Hi Nilufar,

Use the half-As, half-Ge plane for your insulating Ge/GaAs(001) reference cell. I know the plan was to take the atomically sharp junction as the clean case and treat mixing as a defect. For the charge balance, it's the other way round.

Count the coloured bonds in (a) and (b). A bond needs two electrons. Each As in the first plane has two red bonds, each a quarter electron over, so the sharp junction has half an electron too many per interface atom. In (b), the dashed bonds of each Ge in the mixed plane are short by the same amount, and the surplus cancels.

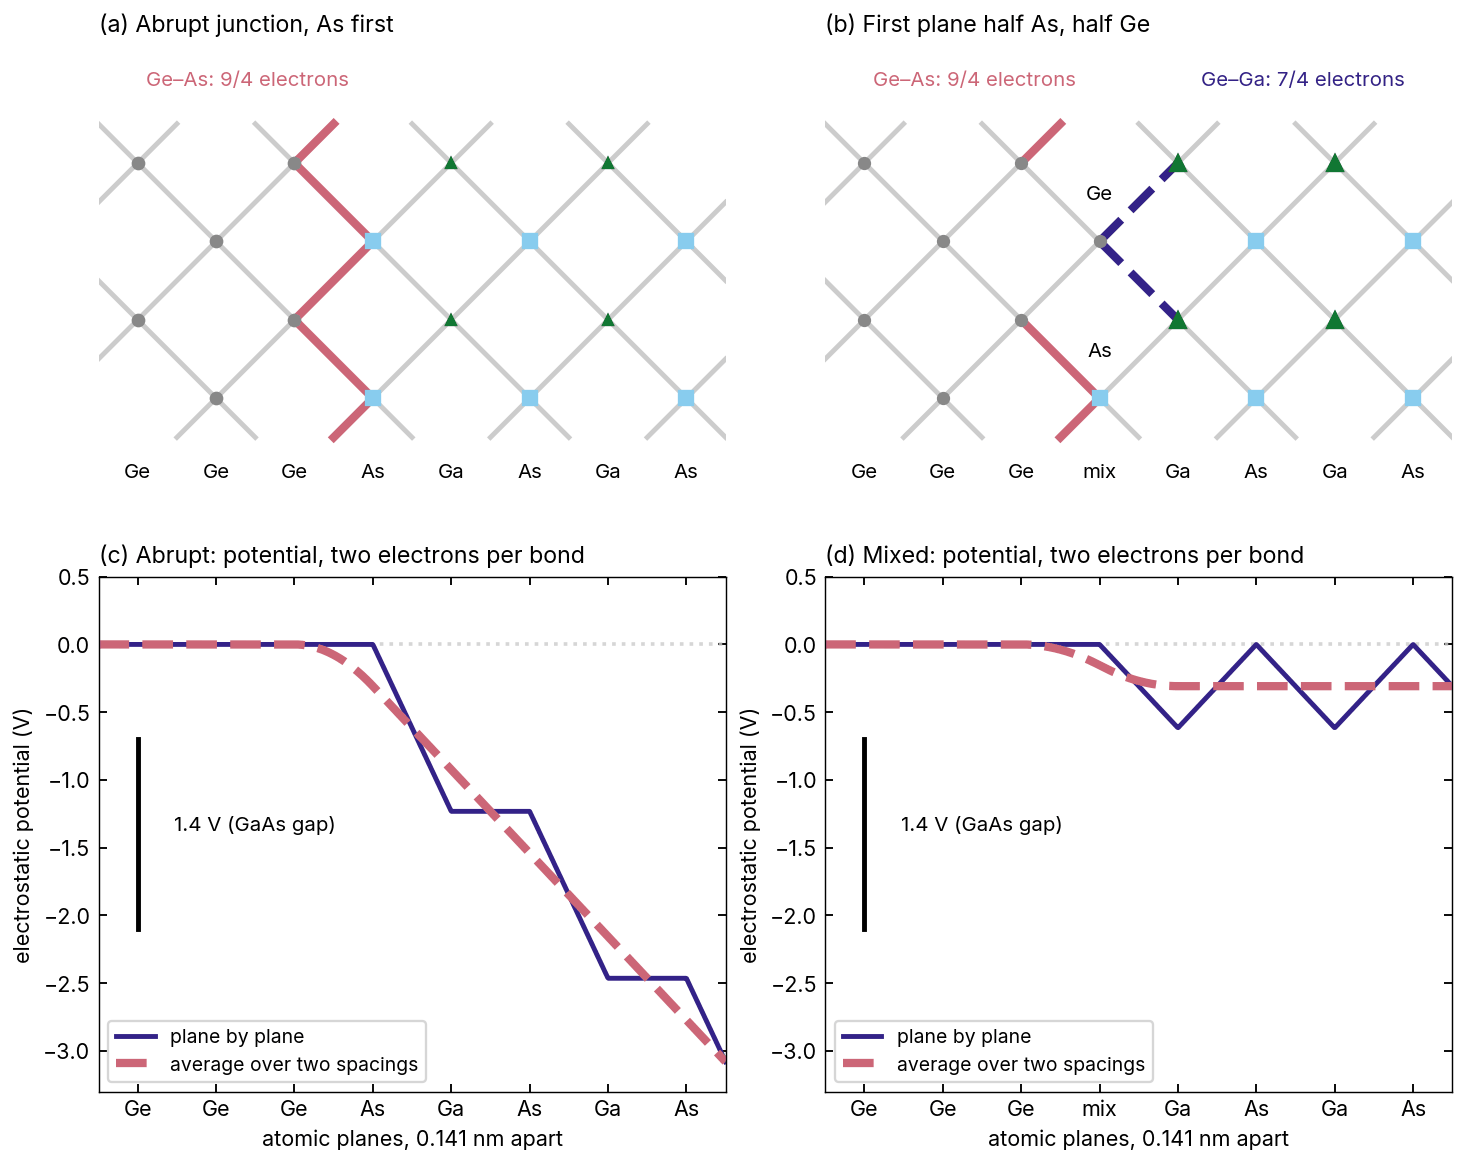

The lower panels show the electrostatic potential with exactly two electrons in every bond, so in (c) the surplus has been taken away. From the first As plane to the last, the dashed line falls by about 2.5 V over four spacings, or roughly 0.6 V per spacing. The black bar, one GaAs gap, is used up in little more than two spacings, about 0.3 nm. No real junction could stay like that: carriers would flow back. With its surplus kept, the sharp junction is neutral, but the extra electrons have to occupy states above the filled bonding ones. That isn't the insulating reference you want.

Please don't set the potential step to zero just because the field is gone. In (d) the dashed line goes flat at about −0.3 V, not at 0 V. That is the shift this mixed plane adds to your band alignment. The mean potential is lower in the GaAs, so it raises electron energies there. It can't stand in for the whole offset: Ge and GaAs bands generally don't line up even at a junction without this step. It's also an estimate, since it applies the bulk permittivity across single atomic planes.

The step also belongs to this particular mixing profile. Spreading the mixing over two planes can remove it, so record the composition of each plane along with the offset.

Best,
Tomasz